# Oxide stoichiometry from two mass steps: the adsorbate correction

## Cycle and premises

A film of metal M on a quartz microbalance is etched by alternating doses of ozone and a diketone HL. Amounts and masses are per unit area of the crystal face. $M_\mathrm{M}$ and $M_\mathrm{O}$ are the masses of one metal atom and one oxygen atom.

Each cycle gives three readings: $\mu_0$ before oxidation, $\mu_1$ after oxidation, $\mu_2$ after removal. Define

$$G=\mu_1-\mu_0,\qquad D=\mu_0-\mu_2 .$$

$G$ is the gain on oxidation and $D$ the net loss over the whole cycle. The drop in the removal step is $G+D$.

Premises:

1. Each reading is taken after a purge and gives the mass of the film with everything bound to it.
2. The oxide has a single composition $\mathrm{MO}_x$. Oxidation converts $n>0$ metal atoms to oxide and carries no metal away.
3. Removal takes away whole formula units. No oxide is reduced back to metal, and no unoxidised metal leaves.
4. The cycle is steady: the residual oxide ($r$ formula units) and the adsorbed mass are the same at readings 0 and 2.
5. The adsorbed mass is the same before and after oxidation.

Premise 5 is the one examined here. Premises 1–4 are kept throughout.

## Where premise 5 enters

Let the adsorbed mass be $a_0$ at reading 0 and $a_1$ at reading 1. Premises 2–4 fix the inventory:

| Reading | Unoxidised metal atoms | Oxide units | Adsorbed mass |
|---|---|---|---|
| 0 | $N$ | $r$ | $a_0$ |
| 1 | $N-n$ | $r+n$ | $a_1$ |
| 2 | $N-n$ | $r$ | $a_0$ |

An oxide unit has mass $M_\mathrm{M}+xM_\mathrm{O}$. Subtracting the rows gives

$$G=n\,x\,M_\mathrm{O}-A,\qquad D=n\,M_\mathrm{M},\qquad A\equiv a_0-a_1 . \tag{1}$$

- The residual oxide $r$ cancels from both steps.
- The adsorbate cancels from $D$, because $D$ compares equivalent points of a steady cycle. The amount of metal etched per cycle, $n=D/M_\mathrm{M}$, does not depend on premise 5.
- The adsorbate stays in $G$, because $G$ compares a diketone-treated surface with an ozone-treated one.

Premise 5 sets $A=0$. Eliminating $n$ from (1) then gives

$$x=\frac{M_\mathrm{M}}{M_\mathrm{O}}\,\frac{G}{D}, \tag{2}$$

whatever the constant residual oxide. The premise is used at a single step: reading all of $G$ as oxygen.

## The correction

Drop premise 5 and call the right side of (2) the apparent stoichiometry $x_\mathrm{app}$. From (1),

$$x_\mathrm{app}=x-\frac{M_\mathrm{M}}{M_\mathrm{O}}\,\frac{A}{D}. \tag{3}$$

At fixed $D$ this is linear in $A$, so under premises 1–4 the first correction is the whole correction. Adsorbate lost during oxidation ($A>0$) lowers $x_\mathrm{app}$; adsorbate gained ($A<0$) raises it. Adsorbate that stays through both steps drops out.

Now let the adsorbate consist of ligands L of mass $M_\mathrm{L}$. The diketone step leaves $\sigma_0$ of them, and ozone strips off a number $\Delta\sigma$ without leaving fragments. Then $A=M_\mathrm{L}\Delta\sigma$ and

$$x_\mathrm{app}=x-\frac{M_\mathrm{L}}{M_\mathrm{O}}\,\frac{\Delta\sigma}{n}. \tag{4}$$

The error is the number of ligands stripped per metal atom etched, multiplied by the mass ratio $M_\mathrm{L}/M_\mathrm{O}$. The gain $G$ vanishes at $\Delta\sigma/n=xM_\mathrm{O}/M_\mathrm{L}$. Beyond that ratio the oxidation step loses mass although oxide forms.

## Dependence on the ozone dose

Assume the following kinetics for an ozone exposure of duration $t$:

- Oxidation proceeds at a constant rate $k$, independent of ligand coverage, so $n=kt$.
- Stripping is first order, $d\sigma/dt=-\sigma/\tau$.
- Each diketone step restores the coverage to $\sigma_0$.

Integrating the stripping rate, with $u=t/\tau$,

$$\Delta\sigma=\int_0^t\frac{\sigma_0}{\tau}\,e^{-t'/\tau}\,dt'=\sigma_0\left(1-e^{-u}\right).$$

Insert this in (4):

$$x-x_\mathrm{app}=\varepsilon\,\frac{1-e^{-u}}{u},\qquad \varepsilon=\frac{M_\mathrm{L}\,\sigma_0}{M_\mathrm{O}\,k\tau}. \tag{5}$$

The factor $(1-e^{-u})/u=\int_0^1e^{-uv}\,dv$ falls monotonically from 1 to 0. At short doses the error tends to $\varepsilon$, since oxygen uptake and ligand loss both grow in proportion to $t$. At long doses it decays as $\varepsilon/u$: a fixed ligand mass is set against a growing oxygen mass.

## Size for copper, ozone and a diketone

Given masses: $M_\mathrm{M}$ = 63.546 amu for copper, $M_\mathrm{O}$ = 15.999 amu, and $M_\mathrm{L}$ = 207.05 amu for the hexafluoroacetylacetonate ligand $\mathrm{C_5HF_6O_2}$. Hence $M_\mathrm{L}/M_\mathrm{O}$ = 12.9.

Assumed parameters of the model:

- oxide CuO, $x$ = 1, removed as $\mathrm{CuO+2\,HL\to CuL_2+H_2O}$;
- oxidation rate $k$ = 5 nm⁻² s⁻¹;
- ligand coverage $\sigma_0$ = 0.4 nm⁻²;
- stripping time $\tau$ = 0.5 s.

They give $\varepsilon$ = 2.07. The numbers that follow belong to this model and are not measured properties of copper.

For an exposure $t$ = 2 s:

| Quantity | Value |
|---|---|
| Copper atoms etched, $n$ | 10 nm⁻² |
| Ligands stripped, $\Delta\sigma$ | 0.393 nm⁻² |
| Net loss, $D$ | 105.5 ng/cm² |
| Oxygen taken up, $nxM_\mathrm{O}$ | 26.6 ng/cm² |
| Ligand mass lost, $A$ | 13.5 ng/cm² |
| Gain read by the balance, $G$ | 13.1 ng/cm² |
| Apparent stoichiometry, $x_\mathrm{app}$ | 0.492 |

The stripped ligands number 3.9 % of the etched copper atoms, yet they hide about half of the oxygen gain. Equation (2) returns nearly the value $1/2$ of $\mathrm{Cu_2O}$ for an oxide that is CuO by construction.

By (4), CuO gives $x_\mathrm{app}=1/2$ at $\Delta\sigma/n$ = 3.86 %, and $G=0$ at 7.73 %. To hold the error in $x$ below 0.05 at the present $n$, the ligand mass lost must stay below 1.33 ng/cm², or 0.0386 ligands per nm².

## Separating oxygen from ligand

One pair $(G,D)$ cannot fix both $x$ and $A$. For any $\delta$, the replacement

$$x\to x+\delta,\qquad A\to A+\delta\,\frac{M_\mathrm{O}}{M_\mathrm{M}}\,D$$

leaves (1) unchanged. Take therefore two steady cycles, a and b, with different ozone doses and the same $x$. Define a slope estimate and evaluate it with (1):

$$x_\mathrm{sl}\equiv\frac{M_\mathrm{M}}{M_\mathrm{O}}\,\frac{G_b-G_a}{D_b-D_a}=x-\frac{M_\mathrm{M}}{M_\mathrm{O}}\,\frac{A_b-A_a}{D_b-D_a}. \tag{6}$$

- If $A$ is the same at both doses, $x_\mathrm{sl}=x$. The line of $G$ against $D$ then meets $D=0$ at $G=-A$.
- If $A\propto D$, the line passes through the origin and $x_\mathrm{sl}=x_\mathrm{app}$. A zero intercept therefore does not establish premise 5.

For the assumed kinetics, choose exposures $t$ and $2t$. Then $D_b-D_a=ktM_\mathrm{M}$ and $A_b-A_a=M_\mathrm{L}\sigma_0\,e^{-u}(1-e^{-u})$, so

$$x-x_\mathrm{sl}=\varepsilon\,e^{-u}\,\frac{1-e^{-u}}{u}=e^{-u}\,(x-x_\mathrm{app}), \tag{7}$$

with $x_\mathrm{app}$ taken at the shorter exposure. The slope reduces the error by $e^{-u}$, the fraction of ligands that survives that exposure.

| $t$ (s) | $D$ (ng/cm²) | $G$ (ng/cm²) | $x_\mathrm{app}$ | $x_\mathrm{sl}$ from $t$ and $2t$ |
|---|---|---|---|---|
| 0.5 | 26.4 | -2.1 | -0.309 | 0.518 |
| 1.0 | 52.8 | 1.4 | 0.105 | 0.879 |
| 2.0 | 105.5 | 13.1 | 0.492 | 0.991 |
| 4.0 | 211.0 | 39.4 | 0.741 | 1.000 |

In the first row the ligand loss exceeds the oxygen uptake, and both $G$ and $x_\mathrm{app}$ are negative.

Both errors fall monotonically with dose, so a tolerance sets a minimum exposure. For an error below 0.05, the single ratio (5) needs $t$ above 20.7 s, which etches 104 copper atoms per nm² in each cycle. The slope (7) reaches the same tolerance with exposures of 1.33 s and 2.67 s.

Both estimates rise from negative values at short exposures towards the true $x$ = 1, but the slope $x_\mathrm{sl}$ closes the gap exponentially, while the single ratio $x_\mathrm{app}$ closes it only as $1/t$. The curves show (5) and (7) against the ozone exposure $t$ for the assumed $k$ = 5 nm⁻² s⁻¹, $\sigma_0$ = 0.4 nm⁻² and $\tau$ = 0.5 s. Each crosses the lower horizontal line, 0.05 below the true value, at its minimum exposure.

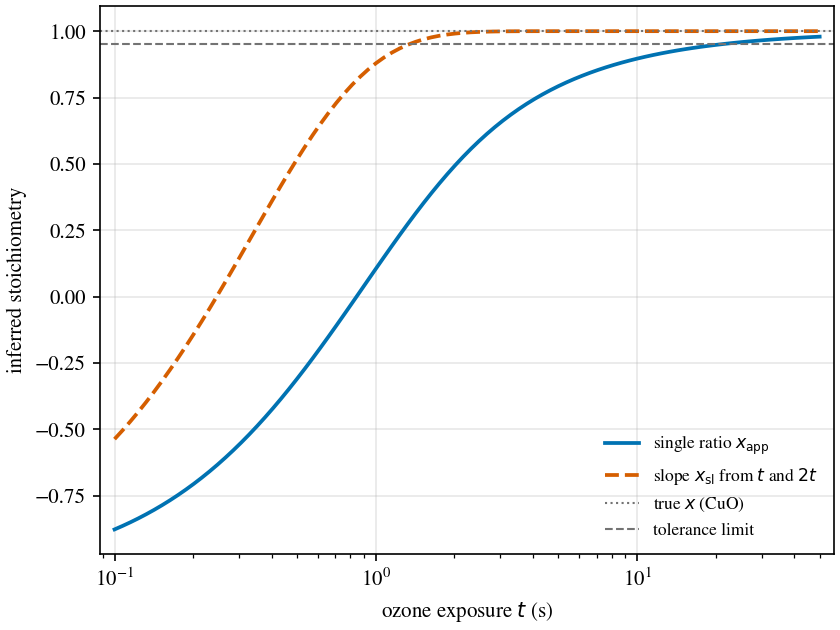

